\section*{Can a precursor that needs two sites use the gaps left by a two-site inhibitor?}

\subsection*{Question}

I am modelling the inhibitor step of an area-selective atomic layer deposition cycle. The non-growth surface is described as a long row of equivalent sites. Each inhibitor molecule binds irreversibly to two adjacent empty sites, and every empty pair is hit at the same rate $k$. The dose is long, $kt=6$.

Some sites must stay empty, because a single empty site between two filled ones cannot take another inhibitor molecule. The precursor that follows also needs two adjacent empty sites. What fraction of the sites is empty after the dose, and what fraction of the pairs is still open to the precursor? My first idea was to square the empty-site fraction to get the empty-pair fraction. Is that allowed here, and how much precursor ends up on the inhibited row?

\subsection*{Answer}

Squaring is not allowed, because the empty sites are correlated. With $\tau=kt$, the empty-site fraction $P_1$ and the empty-pair fraction $P_2$ are
\begin{equation}
P_1=\exp\!\left[-2\left(1-e^{-\tau}\right)\right],\qquad
P_2=e^{-\tau}P_1 .
\label{eq:result}
\end{equation}
For $\tau\to\infty$ the first tends to $e^{-2}$ and the second to zero. The derivation first treats a row with one end, then joins two such rows.

\paragraph{Premises and notation.}
\begin{enumerate}
\item The row is infinite in both directions, and all sites are empty at $t=0$.
\item Each pair of adjacent sites receives adsorption attempts at random times. They form a Poisson process of constant rate $k$, independent of the attempts on all other pairs.
\item An attempt succeeds if both sites of the pair are empty, and then fills both. Otherwise nothing changes.
\item Adsorbed molecules neither desorb nor move.
\end{enumerate}
In the variable $\tau=kt$ every pair receives attempts at unit rate, so a given pair has received no attempt up to $\tau$ with probability $e^{-\tau}$. Let $P_n(\tau)$ be the probability that $n$ given consecutive sites are all empty, whatever the state of the sites beyond them. All positions are equivalent, so $P_1$ is also the expected fraction of empty sites in any stretch of the row, and $P_2$ is the expected fraction of adjacent pairs that are empty.

At any finite $\tau$ there are, with probability one, infinitely many pairs in both directions that have received no attempt. They cut the row into finite blocks that have not influenced each other. The state of each site therefore follows from a finite list of attempts, and the process is well defined on the infinite row.

\paragraph{Step 1: a row with one end.}
Take a row that starts at site 1 and continues as sites 2, 3, 4 and so on. Let $q(\tau)$ be the probability that the end site 1 is empty. This site can be filled in one way: by a successful attempt on the pair $(1,2)$, which requires sites 1 and 2 both to be empty.

The probability that both are empty can be written in terms of $q$ itself. Two conditions are necessary and sufficient:
\begin{itemize}
\item The pair $(1,2)$ has received no attempt. Since adsorption is irreversible, two sites that are empty now have been empty all along, so any earlier attempt on them would have succeeded.
\item Site 2 has not been filled from its other side. Without attempts on $(1,2)$, the sites 2, 3, 4 and so on form a row with one end at site 2, and this row has the same rules as the original one.
\end{itemize}
The first condition has probability $e^{-\tau}$ and the second has probability $q(\tau)$. They concern attempts on different pairs, so they are independent, and
\begin{equation}
\mathrm{Prob}(\text{1 and 2 empty})=e^{-\tau}q(\tau).
\label{eq:endpair}
\end{equation}

Now consider a short interval from $\tau$ to $\tau+h$. An attempt on $(1,2)$ occurs in it with probability $h+O(h^2)$, independently of the state at $\tau$. Two attempts on the pairs $(1,2)$ and $(2,3)$ together have probability $O(h^2)$. Hence
\begin{equation}
q(\tau+h)-q(\tau)=-h\,e^{-\tau}q(\tau)+O(h^2).
\end{equation}
Division by $h$ and the limit $h\to0$ give
\begin{equation}
\frac{dq}{d\tau}=-e^{-\tau}q,\qquad q(0)=1 .
\label{eq:qode}
\end{equation}
Separating the variables and integrating from 0 to $\tau$,
\begin{equation}
\ln q(\tau)=-\int_0^{\tau}e^{-s}\,ds=-\left(1-e^{-\tau}\right),
\end{equation}
so that
\begin{equation}
q(\tau)=\exp\!\left[-\left(1-e^{-\tau}\right)\right].
\label{eq:q}
\end{equation}

\paragraph{Step 2: one site in the full row.}
Choose a site $i$ of the infinite row. It is the end of a left half-row and also the end of a right half-row. Run each half-row on its own, with the same attempts as in the full row. Then site $i$ is empty in the full row if and only if it is empty in both half-rows.

To see this, note that the two sides can influence each other through site $i$ alone, and only once that site has been filled. Until then, each side of the full row evolves exactly as its separate half-row. If $i$ is still empty in the full row, it is therefore empty in both half-rows. If instead $i$ has been filled in the full row, the molecule that filled it came from one side, and the same attempt fills $i$ in the half-row of that side.

The two half-rows share no pair, so their attempts are independent. The probabilities multiply:
\begin{equation}
P_1(\tau)=q(\tau)^2=\exp\!\left[-2\left(1-e^{-\tau}\right)\right].
\label{eq:P1}
\end{equation}

\paragraph{Step 3: a run of empty sites.}
A run of $n$ given sites contains $n-1$ inner pairs. All $n$ sites are empty if and only if none of these inner pairs has received an attempt, the leftmost site has not been filled from the left, and the rightmost site has not been filled from the right. These conditions again involve separate sets of pairs. Their probabilities are $e^{-(n-1)\tau}$, $q$ and $q$, so
\begin{equation}
P_n(\tau)=e^{-(n-1)\tau}\exp\!\left[-2\left(1-e^{-\tau}\right)\right].
\label{eq:Pn}
\end{equation}
For $n=2$ this is the empty-pair fraction in \eqref{eq:result}.

\paragraph{Step 4: check by counting losses.}
The same result can be tested against a balance for the whole run. An empty run of $n$ sites is lost when an attempt hits one of its $n-1$ inner pairs, all of which are empty. It is also lost when an attempt succeeds on one of the two pairs that straddle its ends. Each of these needs one more empty site outside the run, and the enlarged run has probability $P_{n+1}$. Therefore
\begin{equation}
\frac{dP_n}{d\tau}=-(n-1)P_n-2P_{n+1}.
\label{eq:balance}
\end{equation}
Differentiating \eqref{eq:Pn} gives
\begin{equation}
\frac{dP_n}{d\tau}=\left[-(n-1)-2e^{-\tau}\right]P_n ,
\end{equation}
and \eqref{eq:Pn} also gives $e^{-\tau}P_n=P_{n+1}$. The two expressions agree for every $n$. For $n=1$ the balance reads $dP_1/d\tau=-2P_2$: each adsorption event removes two empty sites.

\paragraph{Step 5: jamming.}
As $\tau\to\infty$,
\begin{equation}
P_1\to e^{-2},\qquad P_2\to0 .
\label{eq:jam}
\end{equation}
In the limit, 13.5 percent of the sites remain empty. A given pair that stays empty forever must be empty at every $\tau$, so the probability of this is at most $P_2(\tau)$ for every $\tau$, hence zero. The row has countably many pairs, so with probability one none of them survives. Every remaining empty site then has two filled neighbours. At finite $\tau$, however, $P_2$ is positive, and a long dose still leaves some open pairs.

The isolated empty sites can be counted at any time. Start from all empty sites, subtract those with an empty left neighbour and those with an empty right neighbour, and add back those with both, which were subtracted twice:
\begin{equation}
P_{\mathrm{iso}}=P_1-2P_2+P_3=\left(1-e^{-\tau}\right)^2P_1 .
\label{eq:iso}
\end{equation}
The share of empty sites that are isolated is thus $(1-e^{-\tau})^2$, which rises to one.

\paragraph{Why squaring fails.}
Squaring $P_1$ treats neighbouring sites as independent. The conditional probability that a neighbour is empty, given that a site is empty, is instead
\begin{equation}
\frac{P_2}{P_1}=e^{-\tau}.
\end{equation}
It tends to zero, while $P_1$ tends to $e^{-2}$. Two empty neighbours are an open target for the inhibitor and are removed by it; an isolated empty site is not.

The squared estimate $P_1^2$ starts out below the true empty-pair fraction $P_2$, crosses it near $\tau=1.6$, and then levels off while $P_2$ keeps falling. Both are plotted on a logarithmic scale against the inhibitor exposure $\tau=kt$, together with the empty-site fraction $P_1$; the vertical line marks your dose, $\tau=6$.

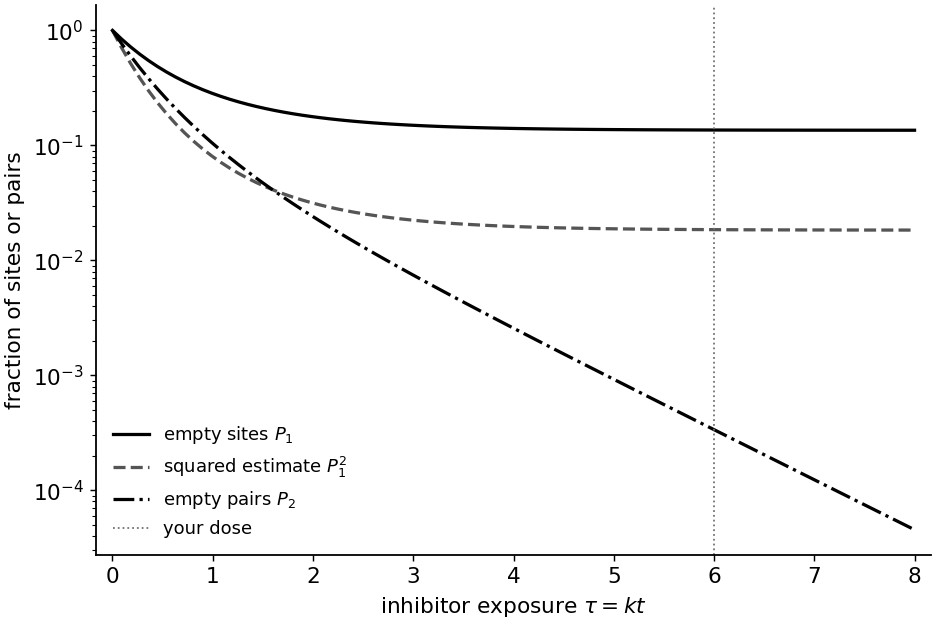

\paragraph{Step 6: how much precursor fits.}
This step needs further premises. The inhibitor dose ends at $\tau_1$, and the occupation does not change before the precursor arrives. The precursor adsorbs irreversibly on two adjacent empty sites, with attempts at rate $k_{\mathrm p}$ on each pair. It does not displace the inhibitor, and its dose is long enough to fill all remaining pairs. Sites are counted for this one precursor dose, without later regrowth on top of it.

For the question of whether a site is empty, it does not matter which molecule fills it. After a precursor time $s$, the total exposure is
\begin{equation}
\tau=\tau_1+k_{\mathrm p}s .
\end{equation}
Measured in this variable, the attempts on each pair have unit rate in both doses. Steps 1 to 3 therefore hold without change, and the empty-site fraction falls from $P_1(\tau_1)$ to $e^{-2}$ during the precursor dose. That drop is the fraction of sites covered by precursor:
\begin{equation}
\theta_{\mathrm p}=P_1(\tau_1)-e^{-2}
=e^{-2}\left[\exp\!\left(2e^{-\tau_1}\right)-1\right].
\label{eq:thetap}
\end{equation}
A growth row with the same sites but no inhibitor has $\tau_1=0$ and takes up $\theta_{\mathrm G}=1-e^{-2}$. The uptake of the inhibited row relative to the growth row is
\begin{equation}
\frac{\theta_{\mathrm p}}{\theta_{\mathrm G}}
=\frac{\exp\!\left(2e^{-\tau_1}\right)-1}{e^{2}-1}.
\label{eq:leak}
\end{equation}
The rate $k_{\mathrm p}$ has dropped out, because it sets how fast the last pairs are filled and not how many sites they offer.

\paragraph{Numbers for your dose.}
Put $\tau_1=kt=6$ into the formulas.
\begin{itemize}
\item Empty sites, from \eqref{eq:P1}: $P_1$ is 13.60 percent. The jamming limit is 13.53 percent.
\item Empty pairs, from \eqref{eq:Pn} with $n=2$: $P_2$ is 0.0337 percent. This is also the initial precursor adsorption rate relative to that on an empty row, since the rate is proportional to the fraction of open pairs.
\item The squared estimate: $P_1^2$ is 1.85 percent, too large by a factor of 54.9.
\item Isolated sites, from \eqref{eq:iso}: 99.50 percent of the empty sites have two filled neighbours.
\item Final precursor coverage, from \eqref{eq:thetap}: $\theta_{\mathrm p}$ is 0.0673 percent of all sites.
\item Uptake relative to the growth row, from \eqref{eq:leak}: 0.0778 percent.
\end{itemize}

So the inhibited row still has 13.6 percent of its sites empty, but a precursor that needs two sites can occupy just 0.495 percent of those empty sites. The rest stay empty within this model. What protects the row is the way its empty sites are arranged: almost all of them are single gaps, and a single gap is too small for this precursor.